# Transit-time correlation of base and collector shot noise

**Conventions for all problems.** The transistor is an npn device. All terminal currents are counted positive into the device, and $q>0$ is the elementary charge. Time dependence is $e^{+j\omega t}$, so a delay $\tau$ multiplies a transform by $e^{-j\omega\tau}$. With $X(\omega)=\int x(t)e^{-j\omega t}dt$ over a window of length $T_w$ and the means removed, the one-sided spectral densities at $f>0$ are

$$S_{xy}=\lim_{T_w\to\infty}\frac{2\langle XY^*\rangle}{T_w},\qquad S_x=S_{xx}.$$

The abbreviations are $\theta=\omega\tau$ and $D=1-e^{-j\theta}$.

**Model.** Electrons enter the base from the emitter as a Poisson process with mean current $I_C$. Each one reaches the collector after the same delay $\tau$, without recombination. Holes injected from the base into the emitter form an independent Poisson process with mean current $I_B$.

## Problem 1: Currents of one carrier

An electron enters the base at time $t_k$. Find the current impulses at the three terminals. Then find those of a hole injected into the emitter at time $s_m$.

**Solution.** An electron that enters through the emitter carries charge $-q$ into the device. One that leaves through the collector removes charge $-q$, which counts as a positive current into the device. Hence

$$i_e=-q\,\delta(t-t_k),\qquad i_c=+q\,\delta(t-t_k-\tau).$$

The total terminal currents, displacement current included, obey $i_e+i_b+i_c=0$. The base current is therefore

$$i_b=q\,\delta(t-t_k)-q\,\delta(t-t_k-\tau).$$

Its time integral is zero, so the electron flow adds nothing to the mean base current. A hole gives $i_b=q\,\delta(t-s_m)$, $i_e=-q\,\delta(t-s_m)$ and $i_c=0$, and the mean base current is $I_B$.

## Problem 2: Spectrum of the injected current

Show that a Poisson train of impulses $q\,\delta(t-t_k)$ with mean current $I$ has the spectral density $2qI$.

**Solution.** Let $n$ impulses fall into the window. Then $X=q\sum_k e^{-j\omega t_k}$. For given $n$ the times are independent and uniformly distributed. With $u=\langle e^{-j\omega t_k}\rangle$, the $n$ diagonal terms and the $n(n-1)$ cross terms of $|X|^2$ give

$$\langle|X|^2\rangle=q^2\left[\langle n\rangle+\langle n(n-1)\rangle|u|^2\right].$$

For a Poisson number, $\langle n(n-1)\rangle=\langle n\rangle^2$. The second term then equals $|\langle X\rangle|^2$ and drops out when the mean is removed. What remains is $q^2\langle n\rangle=qI\,T_w$, so

$$S=\frac{2qI\,T_w}{T_w}=2qI.$$

## Problem 3: The spectral matrix

Find $S_{i_c}$, $S_{i_b}$ and $S_{i_ci_b}=\langle i_ci_b^*\rangle$, where the last bracket denotes the one-sided cross-spectral density.

**Solution.** Let $J_n$ and $J_p$ be the transforms of the fluctuations of the injected electron and hole currents. Summing the impulses of Problem 1 gives

$$i_c=e^{-j\theta}J_n,\qquad i_b=D\,J_n+J_p.$$

Here electrons are assigned to the window by their injection time. Assigning them by arrival time changes the sum for electrons from two intervals of total length $2\tau$. The variance of this change is $2qI_C\tau$, independent of $T_w$. Its product with the full transform grows at most as $\sqrt{T_w}$ by the Cauchy–Schwarz inequality. Both vanish after division by $T_w$.

By Problem 2, $J_n$ has density $2qI_C$ and $J_p$ has density $2qI_B$. Their cross-spectrum is zero because the processes are independent. Therefore

$$S_{i_c}=2qI_C,$$

$$S_{i_b}=2qI_B+2qI_C\left|1-e^{-j\omega\tau}\right|^2,$$

$$\langle i_ci_b^*\rangle=2qI_C\,e^{-j\theta}\left(1-e^{+j\theta}\right)=2qI_C\left(e^{-j\omega\tau}-1\right).$$

The reversed order $\langle i_bi_c^*\rangle$ is the complex conjugate of the last line.

## Problem 4: Strength and phase of the correlation

Let $\beta=I_C/I_B$. Find the correlation coefficient $c=S_{i_ci_b}/\sqrt{S_{i_c}S_{i_b}}$, the part of the base noise uncorrelated with $i_c$, and the leading form of the cross-spectrum as $\theta\to0$.

**Solution.** Taking out half the phase gives

$$e^{-j\theta}-1=-2j\sin\frac{\theta}{2}\,e^{-j\theta/2},\qquad |D|^2=4\sin^2\frac{\theta}{2}.$$

It follows that

$$c=\frac{-2j\sin(\theta/2)\,e^{-j\theta/2}}{\sqrt{1/\beta+4\sin^2(\theta/2)}}.$$

For $0<\theta<2\pi$ the sine is positive, and the phase of $c$ is $-(\pi/2+\theta/2)$. The uncorrelated part of the base noise is

$$S_{i_b}(1-|c|^2)=S_{i_b}-\frac{|S_{i_ci_b}|^2}{S_{i_c}}=2qI_B.$$

The delay thus adds base noise that is fully correlated with the collector noise. As $\theta\to0$,

$$\frac{S_{i_ci_b}}{\theta}\to-2jqI_C,$$

so the leading term of the cross-spectrum is $-2jqI_C\,\omega\tau$.

## Problem 5: Noise factor with the correlation

The transistor is driven in common-emitter connection by a source of admittance $Y_s=G_s+jB_s$, and its output is short-circuited for signals. Series resistances and collector–base capacitance are left out. Source and device have temperature $T$, and the source noise current has the classical Nyquist density $4kTG_s$. The mean currents $I_C$ and $I_B$ are proportional to $e^{qV/kT}$, with $V$ the base–emitter voltage. A small signal $v$ modulates the injection without delay. The base–emitter junction has capacitance $C$. Find the noise factor $F$ and its minimum over $Y_s$.

**Solution.** The injected signal currents are $g_mv$ for electrons and $g_\pi v$ for holes, with $g_m=qI_C/kT$ and $g_\pi=g_m/\beta$. The electron signal undergoes the same delay as the noise, so

$$Y_{21}=g_me^{-j\theta},\qquad Y_{11}=g_\pi+j\omega C+g_mD.$$

Let the source noise current $i_s$ flow toward the base node. Current balance gives $v=(i_s-i_b)/(Y_s+Y_{11})$. The output current is

$$Y_{21}v+i_c=\frac{Y_{21}}{Y_s+Y_{11}}\left[i_s-i_b+\frac{Y_s+Y_{11}}{Y_{21}}\,i_c\right].$$

Insert $i_c$ and $i_b$ from Problem 3. The two device terms in the bracket become

$$-DJ_n-J_p+\frac{Y_s+g_\pi+j\omega C+g_mD}{g_m}J_n=-J_p+\frac{Y_s+g_\pi+j\omega C}{g_m}J_n.$$

The terms with $D$ cancel, and the noise factor of this model does not depend on $\tau$. Dividing the device contribution by $4kTG_s$ and using $g_m=qI_C/kT$ gives

$$F=1+\frac{g_mg_\pi+(G_s+g_\pi)^2+(B_s+\omega C)^2}{2g_mG_s}.$$

The minimum requires $B_s=-\omega C$. With $G_0^2=g_mg_\pi+g_\pi^2$, the remaining expression is

$$F=1+\frac{1}{\beta}+\frac{G_0}{2g_m}\left(\frac{G_s}{G_0}+\frac{G_0}{G_s}\right).$$

The bracket has its smallest value 2 at $G_s=G_0$. Therefore

$$G_0=g_m\frac{\sqrt{\beta+1}}{\beta},\qquad F_{\min}=1+\frac{1+\sqrt{1+\beta}}{\beta}.$$

## Problem 6: Error from dropping the correlation

Keep $S_{i_c}$ and $S_{i_b}$ from Problem 3, but set the cross-spectrum to zero. Find the change of the calculated noise factor at $Y_s=G_0-j\omega C$.

**Solution.** Let $r=(G_0+g_\pi)/g_m$. Then $(Y_s+Y_{11})/g_m=r+D$, and $|Y_{21}|=g_m$. In units of $2qI_C$, the device noise referred to the source is

$$\frac1\beta+|D|^2+|r+D|^2$$

without the correlation, and $1/\beta+r^2$ with it. Since $\operatorname{Re}D=1-\cos\theta=|D|^2/2$, the difference is

$$2|D|^2+2r\operatorname{Re}D=(2+r)|D|^2.$$

The factor $2qI_C/(4kTG_0)=g_m/(2G_0)$ converts it to a noise factor:

$$\Delta F=\frac{g_m}{2G_0}\,(2+r)\,|D|^2.$$

For $D\neq0$ this is positive, so dropping the correlation overstates the noise factor at this source admittance.

## Problem 7: SiGe HBT at millimetre-wave frequency

A model SiGe HBT has a noise delay of 0.5 ps and operates at 60 GHz and 290 K. Its collector current is assumed to be 10 mA, and its current ratio $\beta$ is assumed to be 400. Evaluate the spectral matrix, the correlation coefficient and the noise figures with and without the correlation.

**Solution.** The delay angle is $\theta=2\pi f\tau=$ 0.188 rad, and $|D|^2=$ 0.0354. Problems 3 and 4 give the following values.

| Quantity | Value |
|---|---|
| $S_{i_c}$ | 3.20 × 10⁻²¹ A²/Hz |
| $2qI_B$ | 8.01 × 10⁻²⁴ A²/Hz |
| $S_{i_b}$ | 1.22 × 10⁻²² A²/Hz |
| $\operatorname{Re}\langle i_ci_b^*\rangle$ | −5.68 × 10⁻²³ A²/Hz |
| $\operatorname{Im}\langle i_ci_b^*\rangle$ | −6.00 × 10⁻²² A²/Hz |
| magnitude of $c$ | 0.966 |
| phase of $c$ | −95.4° |

The base noise density is 15.2 times the value $2qI_B$ that holds for zero delay.

For the noise figure, $g_m=$ 0.400 A/V and the optimum source conductance corresponds to $1/G_0=$ 49.9 Ω. The source susceptance cancels $\omega C$, so no value of $C$ is needed. Problem 5 gives $F_{\min}=$ 1.053, or 0.222 dB. Problem 6 gives $\Delta F=$ 0.726. Without the cross-spectrum the same source admittance would yield $F=$ 1.78, or 2.50 dB.

In this model, the cross-spectrum $2qI_C(e^{-j\omega\tau}-1)$ accounts for the whole difference between the two noise figures.

How does the error from dropping the cross-spectrum grow with frequency? The plot shows both noise figures at $Y_s=G_0-j\omega C$, with $\tau=$ 0.5 ps and $\beta=$ 400 held fixed. With the cross-spectrum the noise figure stays at 0.222 dB, while without it the calculated value starts from the same level at zero frequency and climbs to 2.50 dB at 60 GHz.

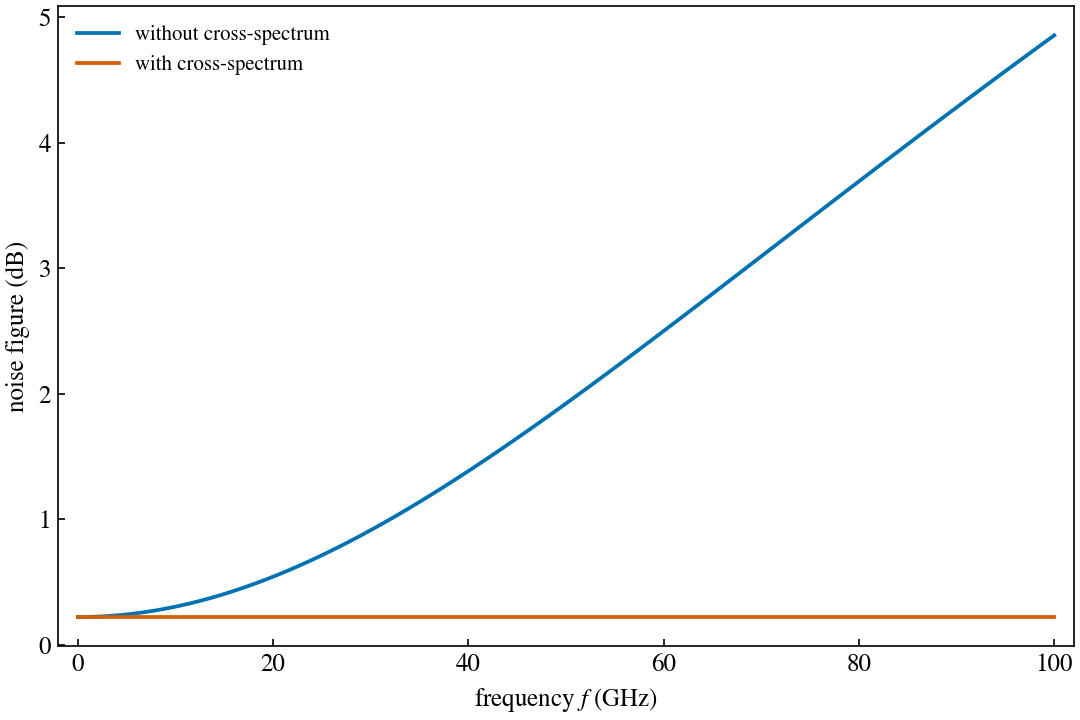

